# Tunnelling and thermal emission fronts of trapped holes: problems with solutions

**Conventions for all problems.** A planar oxide of thickness $t_{ox}$ and permittivity $\varepsilon$ lies between silicon at $x=0$ and a gate at $x=t_{ox}$. Each trap holds one hole of charge $+q$ at time $t=0$ and is neutral once emptied. Emptied traps are not refilled, and released holes leave the oxide at once. The trap level lies at an energy $E_t$ above the oxide valence band edge, so $E_t$ is both the barrier for hole tunnelling and the energy for thermal emission. The tunnel barrier is rectangular, $m$ is the tunnelling mass, $k$ is Boltzmann's constant and $\ln$ is the natural logarithm. The oxide is a model system whose parameters are called assumed where they first appear.

## Problem 1: The tunnelling front

A trap at distance $x$ from the silicon empties by tunnelling to the silicon. The rate is proportional to the density of the trap state at the interface and has the prefactor $1/t_0$. Find the occupation $f(x,t)$, the depth $x_m$ at which rate times time equals one, and the width of the transition region.

**Solution.** In the barrier the wave function obeys

$$\frac{\hbar^2}{2m}\psi''=E_t\psi ,$$

and its decaying solution falls as $e^{-\beta x}$ with

$$\beta=\frac{\sqrt{2mE_t}}{\hbar}.$$

The density falls as the square of this, so the rate is $W(x)=t_0^{-1}e^{-2\beta x}$. Integrating $\partial f/\partial t=-Wf$ from $f=1$ gives

$$f(x,t)=\exp\!\left[-\frac{t}{t_0}e^{-2\beta x}\right].$$

The condition $Wt=1$ yields

$$x_m=\frac{1}{2\beta}\ln\frac{t}{t_0},\qquad f=\exp\!\left[-e^{-2\beta(x-x_m)}\right].$$

At $x_m$ the occupation is $1/e$. Solving for the depths where $f=1/10$ and $f=9/10$ and subtracting them gives the width

$$\Delta x=\frac{1}{2\beta}\ln\frac{\ln 10}{\ln(10/9)} .$$

This width does not depend on time, whereas $x_m$ grows with $\ln t$. The ratio $\Delta x/x_m$ therefore tends to zero as $t/t_0\to\infty$, which is the sense in which the front is sharp.

*Numbers.* Take the assumed values $E_t=$ 1.4 eV, $m=$ 0.5 electron masses and $t_0=$ 10⁻¹³ s. Then $\beta=$ 4.29 nm⁻¹. After 10⁶ s the front stands at $x_m=$ 5.10 nm with a width of 0.360 nm. It advances by 0.269 nm per decade of time.

## Problem 2: Loss from a uniform density

Traps of uniform density $p$ fill a layer that extends far beyond the front, and they empty to the silicon alone. Find the number of holes lost per area for $t\gg t_0$, using the full occupation $f$.

**Solution.** The number lost is $p\int(1-f)\,dx$. Since $1-e^{-u}<u$ for $u>0$, the part beyond a depth $L$ is smaller than $p\,e^{-2\beta(L-x_m)}/(2\beta)$. The upper limit may therefore be moved to infinity when $2\beta(L-x_m)\gg1$. With $u=(t/t_0)e^{-2\beta x}$,

$$\int_0^\infty(1-f)\,dx=\frac{1}{2\beta}\int_0^{t/t_0}\frac{1-e^{-u}}{u}\,du=\frac{1}{2\beta}\left[\ln\frac{t}{t_0}+\gamma_E+E_1\!\left(\frac{t}{t_0}\right)\right].$$

Here $\gamma_E$ is Euler's constant and $E_1(z)=\int_z^\infty e^{-u}u^{-1}du$, which tends to zero for large $z$. Hence

$$N_{lost}=p\left(x_m+\frac{\gamma_E}{2\beta}\right).$$

A step that removes the same charge stands slightly deeper than $x_m$, by the constant $\gamma_E/(2\beta)$. The loss is linear in $\ln t$, and its slope $p/(2\beta)$ is the one given by a step at $x_m$.

*Numbers.* The displacement is 0.0673 nm. For an assumed density $p=$ 10¹⁸ cm⁻³ the loss is 2.69 × 10¹⁰ cm⁻² per decade of time.

## Problem 3: The thermal front

Now let thermal emission be the sole process, with the rate $AT^2e^{-E/kT}$ for a trap of energy $E$.

(a) Find the front energy $E_m$ and the density of holes lost from a distribution of constant density $g$ per volume and energy. The distribution starts at $E=0$ and reaches far above $E_m$.

(b) For a single level $E_t$, find the temperature at which the front reaches the level after a time $t$.

**Solution.** (a) At constant temperature the occupation is

$$f(E,t)=\exp\!\left[-AT^2t\,e^{-E/kT}\right].$$

This is the result of Problem 1 with $2\beta x$ replaced by $E/kT$ and $1/t_0$ by $AT^2$. Setting rate times time equal to one gives

$$E_m=kT\ln(AT^2t).$$

The integral of Problem 2 carries over as well, so for $AT^2t\gg1$

$$n_{lost}=g\,(E_m+\gamma_E kT).$$

The loss is again linear in $\ln t$, with slope $gkT$. The emission rate does not depend on $x$. If the energy distribution is the same at every depth, all parts of the charge profile shrink by the same factor, and the voltage they cause recovers linearly in $\ln t$ too.

(b) The condition is $AT^2t=e^{E_t/kT}$. Take the square root and put $z=E_t/(2kT)$:

$$z\,e^{z}=\frac{E_t\sqrt{At}}{2k}.$$

The left side rises monotonically for $z>0$, so there is one positive solution, given by the Lambert function $W_L$ on its principal branch:

$$T=\frac{E_t}{2k\,W_L\!\left(E_t\sqrt{At}/2k\right)}.$$

*Numbers.* Take an assumed $A=$ 10⁸ s⁻¹ K⁻². At 300 K the front reaches $E_m=$ 1.13 eV after 10⁶ s and advances by 59.5 meV per decade. In an anneal of 1800 s it reaches the level of 1.4 eV at $T=$ 427 K.

## Problem 4: Voltage shift with both interfaces emptied

(a) Find the flat-band voltage shift $\Delta V$ caused by a hole density $n(x)$, relative to an oxide without holes.

(b) A uniform density $p$ empties by tunnelling to both electrodes, with the same $\beta$ and $t_0$ on each side. Find $\Delta V$ for sharp fronts and $t>t_0$.

**Solution.** (a) At flat band the field in the silicon is zero. By Gauss's law a sheet of charge $\sigma$ at $x$ leaves the oxide field zero between silicon and sheet, and produces the field $\sigma/\varepsilon$ between sheet and gate. The gate potential relative to the silicon shifts by $-\sigma(t_{ox}-x)/\varepsilon$. Summing over all sheets,

$$\Delta V=-\frac{q}{\varepsilon}\int_0^{t_{ox}}(t_{ox}-x)\,n(x)\,dx .$$

(b) The remaining holes occupy $x_m<x<t_{ox}-x_m$. Therefore

$$\Delta V=-\frac{qp}{2\varepsilon}\left[(t_{ox}-x_m)^2-x_m^2\right]=-\frac{q\,p\,t_{ox}\,(t_{ox}-2x_m)}{2\varepsilon},\qquad t_{ox}>2x_m .$$

For $t_{ox}\le 2x_m$ the fronts have met, no holes remain, and $\Delta V=0$. Before that, insertion of $x_m$ gives

$$\frac{d\,\Delta V}{d\ln t}=\frac{q\,p\,t_{ox}}{2\varepsilon\beta},$$

so the recovery is linear in $\ln t$. Setting $2x_m=t_{ox}$ gives the time of complete recovery in the sharp-front model, $t=t_0e^{\beta t_{ox}}$.

With the gradual occupation of Problem 1, each front is displaced inwards by $\gamma_E/(2\beta)$ as long as the two are far apart. The occupation is symmetric about the middle of the oxide, so the mean lever arm stays $t_{ox}/2$. Replacing $x_m$ by $x_m+\gamma_E/(2\beta)$ then adds a constant to $\Delta V$ and leaves the slope unchanged.

*Numbers.* With an assumed relative permittivity of 3.9, $t_{ox}=$ 20 nm and $p=$ 10¹⁸ cm⁻³, the sharp-front shift after 10⁶ s is −0.454 V. The recovery is 24.9 mV per decade. In a film of 8 nm with the same $\beta$ and $t_0$ the fronts meet after 78.0 s.

## Problem 5: Charge left in an exponential profile

The traps now have the density $p(x)=p_0e^{-x/\lambda}$ in a half-space $x>0$ and empty to the silicon alone. Find the number of holes left per area, first with a sharp front and then with the full occupation for $t\gg t_0$.

**Solution.** Initially $N_0=p_0\lambda$. A sharp front leaves

$$N=p_0\int_{x_m}^\infty e^{-x/\lambda}dx=N_0e^{-x_m/\lambda}=N_0\left(\frac{t}{t_0}\right)^{-\nu},\qquad \nu=\frac{1}{2\beta\lambda}.$$

The logarithmic law of the uniform density has become a power law. With the full occupation, the substitution $u=(t/t_0)e^{-2\beta x}$ turns $e^{-x/\lambda}$ into $(ut_0/t)^\nu$, and

$$N=\frac{p_0}{2\beta}\left(\frac{t}{t_0}\right)^{-\nu}\int_0^{t/t_0}u^{\nu-1}e^{-u}du\;\longrightarrow\;N_0\,\Gamma(1+\nu)\left(\frac{t}{t_0}\right)^{-\nu}.$$

The last step uses $p_0/(2\beta)=N_0\nu$ and $\nu\Gamma(\nu)=\Gamma(1+\nu)$. The gradual front changes the prefactor and leaves the exponent as it was. If $\nu\ln(t/t_0)\ll1$, expansion of the sharp-front power gives $N\approx N_0[1-\nu\ln(t/t_0)]$, which is the linear law again.

*Numbers.* For an assumed decay length $\lambda=$ 3 nm the exponent is $\nu=$ 0.0389 and $\Gamma(1+\nu)=$ 0.979. After 10⁶ s, $\nu\ln(t/t_0)=$ 1.70, which exceeds one, so the linear law does not apply. The sharp front leaves a fraction 0.182 of the holes.

## Problem 6: Recovery of an oxide with traps concentrated near the silicon

An oxide of 20 nm has the profile $p_0e^{-x/\lambda}$ with an assumed $p_0=$ 5 × 10¹⁸ cm⁻³ and the $\lambda$ of Problem 5. The other parameters are those used above. Holes tunnel to both electrodes.

(a) Derive $\Delta V$ for sharp fronts and evaluate it at three times.

(b) Compare the last value with the full occupation.

(c) Include thermal emission at 300 K, followed by an anneal of 1800 s at the temperature found in Problem 3. Take $\beta$ and $t_0$ as independent of temperature.

**Solution.** (a) Insert the profile between the two fronts into the integral of Problem 4. An antiderivative of $(t_{ox}-x)e^{-x/\lambda}$ is $-\lambda(t_{ox}-x-\lambda)e^{-x/\lambda}$, so for $t_{ox}>2x_m$

$$\Delta V=-\frac{qp_0\lambda}{\varepsilon}\left[(t_{ox}-x_m-\lambda)\,e^{-x_m/\lambda}+(\lambda-x_m)\,e^{-(t_{ox}-x_m)/\lambda}\right].$$

Two checks follow. At $x_m=t_{ox}/2$ the bracket vanishes, as it must when the fronts meet. For $\lambda\to\infty$ the product of $\lambda$ and the bracket tends to $t_{ox}(t_{ox}-2x_m)/2$, which restores the uniform result.

| Time (s) | $x_m$ (nm) | $\Delta V$ (V) |
|---|---|---|
| 0 (all traps filled) | 0 | −1.18 |
| 1 | 3.49 | −0.293 |
| 1000 | 4.30 | −0.211 |
| 10⁶ | 5.10 | −0.150 |

The last three times are separated by equal factors, so $x_m$ advances by equal steps. The voltage recovered in the second step is smaller than in the first, because the front moves into a region of lower trap density. The recovery is thus not linear in $\ln t$.

The plot below shows the sharp-front $\Delta V$ against time for this profile, with $p_0=$ 5 × 10¹⁸ cm⁻³ and $\lambda=$ 3 nm, and for the uniform density $p=$ 10¹⁸ cm⁻³ of Problem 4, both in an oxide of 20 nm with the same $\beta$ and $t_0$. On the logarithmic time axis the uniform density gives a straight line, whereas the curve of the exponential profile is steep at first and flattens as the front moves deeper.

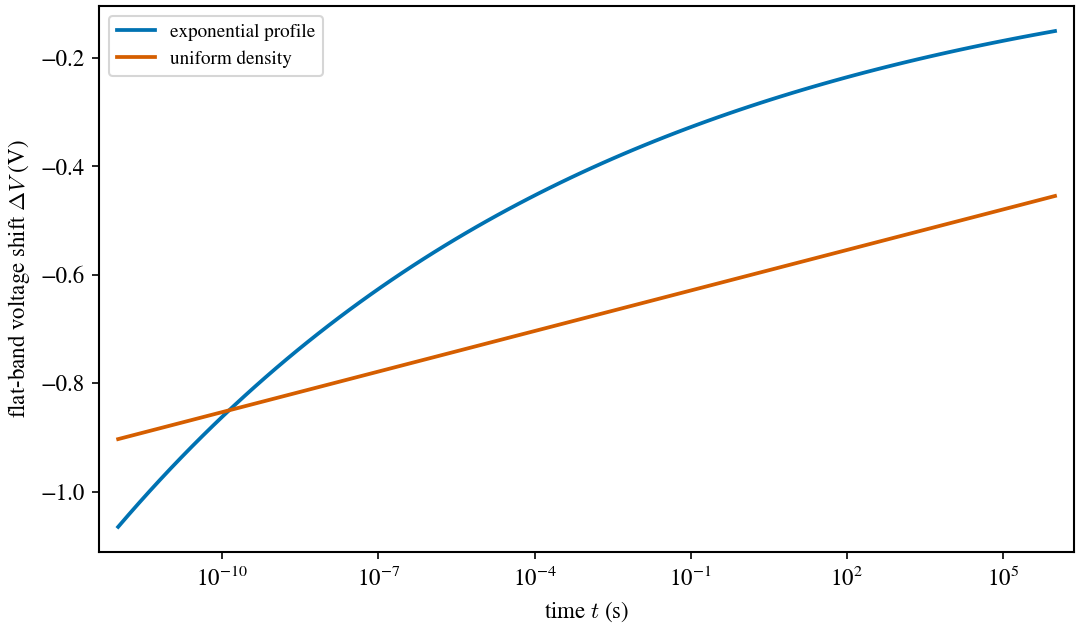

(b) With tunnelling to both sides the rates add, and the occupation is

$$f=\exp\!\left[-\frac{t}{t_0}\left(e^{-2\beta x}+e^{-2\beta(t_{ox}-x)}\right)\right].$$

Numerical integration of $(t_{ox}-x)\,p_0e^{-x/\lambda}f$ at 10⁶ s gives $\Delta V=$ −0.1461 V. The magnitude from the sharp fronts at $x_m$ is larger by 2.7 percent. Placing the fronts at $x_m+\gamma_E/(2\beta)$, as Problem 2 suggests, gives −0.1458 V and brings the formula closer to the integral.

(c) Thermal emission adds a rate that is the same at every depth, so it multiplies $\Delta V$ by $e^{-\eta}$, where $\eta$ is the thermal rate times the time. At 300 K and 10⁶ s,

$$\eta=AT^2t\,e^{-E_t/kT}=e^{(E_m-E_t)/kT}$$

has the value 2.7 × 10⁻⁵. The thermal front lies below the trap level, and the table keeps its values to within this fraction.

During the anneal at 427 K the thermal front reaches the level, which contributes one further unit to the exponent. The total time fixes the tunnelling front at 5.10 nm. The sharp-front shift after both stages is

$$\Delta V_{final}=\Delta V(x_m)\,e^{-(1+\eta)},$$

which equals **−0.0552 V**. Tunnelling has removed the holes nearest the silicon, and thermal emission has reduced the remaining profile by the same factor at every depth.